\section{Gauge freedom and parameter count in gate-set tomography}

Let $d$ be the Hilbert-space dimension and $D=d^2$. Choose Hermitian operators $P_0=I,P_1,\dots,P_{D-1}$ with $\operatorname{Tr}P_iP_j=d\,\delta_{ij}$. A state $\hat\rho$, an effect $\hat E$ and a gate $\mathcal G$ are represented by the real arrays
\begin{equation}
\rho_j=\operatorname{Tr}(P_j\hat\rho),\qquad e_j=\tfrac1d\operatorname{Tr}(P_j\hat E),\qquad G_{ij}=\tfrac1d\operatorname{Tr}[P_i\,\mathcal G(P_j)].
\end{equation}
With $u^T=(1,0,\dots,0)$, normalisation of the state and trace preservation read $u^T\rho=1$ and $u^TG=u^T$. The two outcomes have effects $e$ and $u-e$.

A gate set consists of $K\ge1$ gates $G_k$, one $\rho$ and one $e$. Each gate is the same linear map wherever it occurs in a circuit. For a word $s$ in the gate labels, $G_s$ is the matrix product, whose rightmost factor acts first; the empty word gives the identity. The first outcome has probability
\begin{equation}
p_s=e^TG_s\,\rho. \label{eq:prob}
\end{equation}
Parameters are counted with the linear constraints above. Positivity imposes inequalities, which are treated in Problem 4.

\subsection*{Problem 1: The gauge group}
Show that transforming the gate set with an invertible real matrix $M$ that satisfies $u^TM=u^T$ leaves every probability unchanged. Find the number of parameters of $M$.

\textbf{Solution.} Set
\begin{equation}
G_k'=MG_kM^{-1},\qquad \rho'=M\rho,\qquad e'^T=e^TM^{-1}. \label{eq:gauge}
\end{equation}
Adjacent factors $M^{-1}M$ cancel in every word, so
\begin{equation}
p_s'=e^TM^{-1}\,MG_sM^{-1}\,M\rho=p_s .
\end{equation}
Multiplying $u^TM=u^T$ by $M^{-1}$ from the right gives $u^TM^{-1}=u^T$. Hence $u^TG_k'=u^T$ and $u^T\rho'=1$: the constraints survive, and the complementary effect becomes $u-e'$. The first row of $M$ is fixed and the other $D-1$ rows are free apart from invertibility. The group therefore has dimension
\begin{equation}
N_{\rm g}=D(D-1)=d^2(d^2-1).
\end{equation}

\subsection*{Problem 2: Equal probabilities imply a gauge relation}
Choose words $s_1,\dots,s_{D-1}$ and $t_1,\dots,t_D$. Let $A$ have the rows $u^T,e^TG_{s_1},\dots,e^TG_{s_{D-1}}$, and let $B$ have the columns $G_{t_1}\rho,\dots,G_{t_D}\rho$. Assume that $A$ and $B$ are invertible. Show that a second gate set with the same probabilities for all words is related to the first by a unique $M$.

\textbf{Solution.} Build $A'$ and $B'$ from the second set with the same words. The entries of $AB$, $AG_kB$, $A\rho$ and $e^TB$ are circuit probabilities or, in rows that start with $u^T$, the number 1. Therefore
\begin{equation}
A'B'=AB,\quad A'G_k'B'=AG_kB,\quad A'\rho'=A\rho,\quad e'^TB'=e^TB. \label{eq:equal}
\end{equation}
Since $AB$ is invertible, so are $A'$ and $B'$. Define
\begin{equation}
M=A'^{-1}A=B'B^{-1},
\end{equation}
where the two forms agree by the first relation. The other relations then give Eq.~\eqref{eq:gauge}. The first row of $A'M=A$ is $u^TM=u^T$. Every gauge matrix that links the sets satisfies $MB=B'$, which makes $M$ unique.

\subsection*{Problem 3: Counting observable parameters}
Define the number of observable parameters as the rank of the Jacobian of all probabilities with respect to the gate-set parameters. Find it where $A$ and $B$ are invertible.

\textbf{Solution.} A trace-preserving gate has $D(D-1)$ parameters, the state has $D-1$ and the effect has $D$. The complementary effect adds none. The total is
\begin{equation}
N=K\,D(D-1)+2D-1 .
\end{equation}
Consider a variation that changes no probability to first order. From $\delta(AB)=0$,
\begin{equation}
X\equiv(\delta B)B^{-1}=-A^{-1}\delta A .
\end{equation}
The first row of $AX=-\delta A$ gives $u^TX=0$. Next, $\delta(AG_kB)=0$ reads
\begin{equation}
(\delta A)G_kB+A(\delta G_k)B+AG_k\,\delta B=0 .
\end{equation}
Multiplication by $A^{-1}$ from the left and $B^{-1}$ from the right, together with $\delta(A\rho)=0$ and $\delta(e^TB)=0$, yields
\begin{equation}
\delta G_k=XG_k-G_kX,\qquad \delta\rho=X\rho,\qquad \delta e^T=-e^TX .
\end{equation}
This is the derivative of Eq.~\eqref{eq:gauge} along $M=\exp(\tau X)$ at $\tau=0$. Conversely, each $X$ with $u^TX=0$ generates such a variation. If the variation vanishes, then $\delta B=XB=0$ and $X=0$. The kernel of the Jacobian thus has dimension $D(D-1)$, and its rank is
\begin{equation}
N_{\rm obs}=N-N_{\rm g}=(K-1)\,d^2(d^2-1)+2d^2-1. \label{eq:count}
\end{equation}

\subsection*{Problem 4: The count is generic}
Show that, for every $K\ge1$, Eq.~\eqref{eq:count} holds outside the zero set of a nonzero polynomial, and that this includes generic physical gate sets.

\textbf{Solution.} Use words that contain the first gate alone, with powers $0,\dots,D-2$ in $A$ and $0,\dots,D-1$ in $B$. Then $\det A\,\det B$ is a polynomial in the parameters. At the point $G_1=\operatorname{diag}(\lambda_0,\dots,\lambda_{D-1})$ with $\lambda_0=1$, the Vandermonde determinant gives
\begin{align}
\det B&=\prod_{i=0}^{D-1}\rho_i\prod_{0\le i<j\le D-1}(\lambda_j-\lambda_i),\\
\det A&=\prod_{i=1}^{D-1}e_i\prod_{1\le i<j\le D-1}(\lambda_j-\lambda_i).
\end{align}
Both are nonzero for distinct $\lambda_i$ and nonzero $\rho_i,e_i$. The polynomial is therefore not identically zero, and its zero set has measure zero.

The completely depolarising gates, the maximally mixed state and $e=u/2$ satisfy all positivity conditions strictly. A neighbourhood of this point in the parameter space is physical. The physical gate sets thus contain an open region, and the count holds at almost every point of it.

\subsection*{Problem 5: A silicon MOS spin with X90 and Y90}
Model the spin in a silicon MOS dot as a two-level system without leakage. Its gates are active rotations of the Bloch vector by $+\pi/2$ about $x$ and $y$. Preparation has polarisation $s$ along $+z$, and readout of spin up has visibility $v$:
\begin{equation}
\rho=(1,0,0,s)^T,\qquad e^T=\tfrac12(1,0,0,v),\qquad 0<s,v\le1 .
\end{equation}
Count the observable parameters at this gate set, with variations not restricted by positivity.

\textbf{Solution.} In the basis $(I,\sigma_x,\sigma_y,\sigma_z)$ the gates are
\begin{equation}
G_x=\begin{pmatrix}1&0&0&0\\0&1&0&0\\0&0&0&-1\\0&0&1&0\end{pmatrix},\qquad
G_y=\begin{pmatrix}1&0&0&0\\0&0&0&1\\0&0&1&0\\0&-1&0&0\end{pmatrix}.
\end{equation}
Take the rows $u^T,\,e^T,\,e^TG_x,\,e^TG_y$ for $A$ and the columns $\rho,\,G_x\rho,\,G_y\rho,\,G_x^2\rho$ for $B$:
\begin{equation}
A=\frac12\begin{pmatrix}2&0&0&0\\1&0&0&v\\1&0&v&0\\1&-v&0&0\end{pmatrix},\qquad
B=\begin{pmatrix}1&1&1&1\\0&0&s&0\\0&-s&0&0\\s&0&0&-s\end{pmatrix}.
\end{equation}
Their determinants are
\begin{equation}
\det A=\frac{v^3}{8},\qquad \det B=-2s^3 .
\end{equation}
Both are nonzero, so Eq.~\eqref{eq:count} applies at this very point. With $d=2$ and $K=2$,
\begin{equation}
N=31,\qquad N_{\rm g}=12,\qquad N_{\rm obs}=19.
\end{equation}

The words in Eq.~\eqref{eq:equal} contain at most one gate from $A$, one middle gate and two gates from $B$. The 31 circuits of length 0 to 4 therefore suffice to reach the full rank. For an assumed polarisation $s=0.96$ and an assumed visibility $v=0.90$, let $J$ be their Jacobian in the matrix entries left free by the constraints. Diagonalisation of $J^TJ$ gives 12 eigenvalues that vanish within numerical rounding. The smallest of the remaining 19 is 0.0690.

By Eq.~\eqref{eq:count}, a third gate, such as an idle, would raise the number of observable parameters by 12, to 31.

\subsection*{Problem 6: Preparation and readout errors of the spin}
For the same gate set, find which combination of $s$ and $v$ the probabilities determine, and the range of preparation errors $(1-s)/2$ compatible with them within this family of models.

\textbf{Solution.} The matrix $M=\operatorname{diag}(1,g,g,g)$ with $g>0$ commutes with $G_x$ and $G_y$. It leaves both gates unchanged and maps
\begin{equation}
s\to gs,\qquad v\to v/g .
\end{equation}
For a word $s_c$ that produces the Bloch rotation $R$, Eq.~\eqref{eq:prob} becomes
\begin{equation}
p_{s_c}=\tfrac12\left(1+sv\,R_{zz}\right).
\end{equation}
The empty circuit has $R_{zz}=1$ and two X90 gates have $R_{zz}=-1$. The difference of their probabilities is $sv$, so the product is determined while the separate factors are not.

Positivity of the state and of both effects requires $s\le1$ and $v\le1$. At fixed product, $s$ can take every value from $sv$ to 1, and the preparation error obeys
\begin{equation}
0\le\frac{1-s}{2}\le\frac{1-c}{2},\qquad c=sv .
\end{equation}
For the assumed values, $c=0.864$. The same data are compatible with perfect preparation and visibility 0.864, or with perfect readout and a preparation error of 0.0680. The assumed model itself has a preparation error of 0.0200. Two positive gate sets with identical gates and identical probabilities thus assign different errors to preparation and readout.

The plot below shows the visibility $v$ against the preparation error $(1-s)/2$ for the fixed product $c=0.864$, with both gates unchanged. All points of the curve give the same circuit probabilities, and a larger preparation error is offset by a higher visibility. The marked points are the assumed model and the two limits set by positivity.

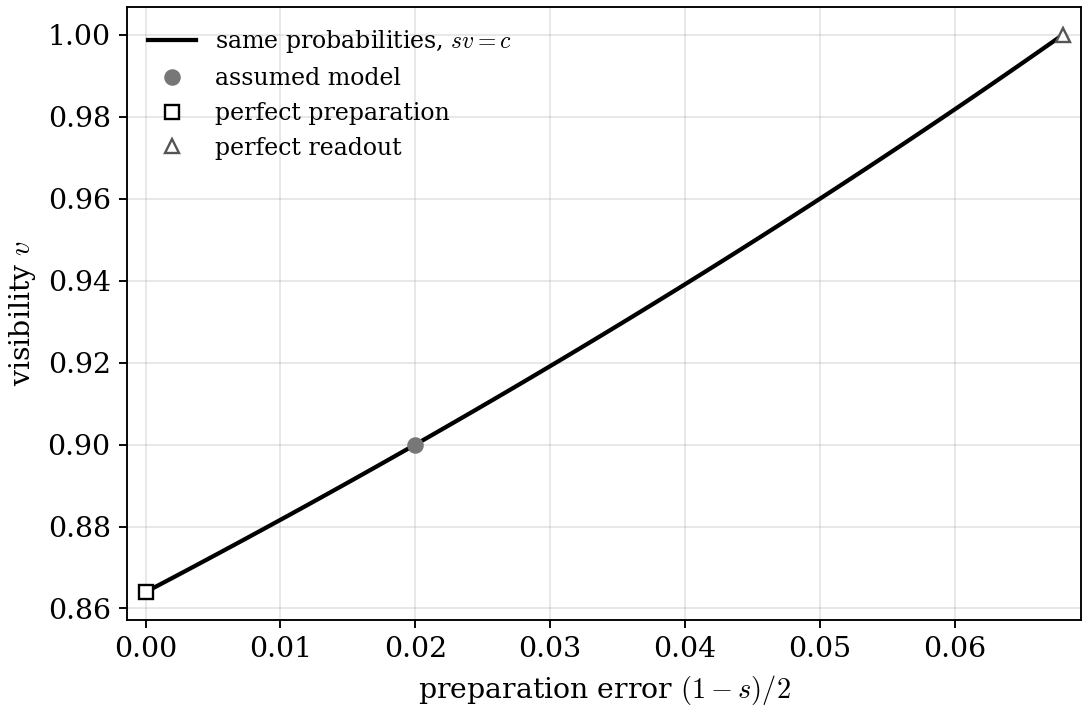

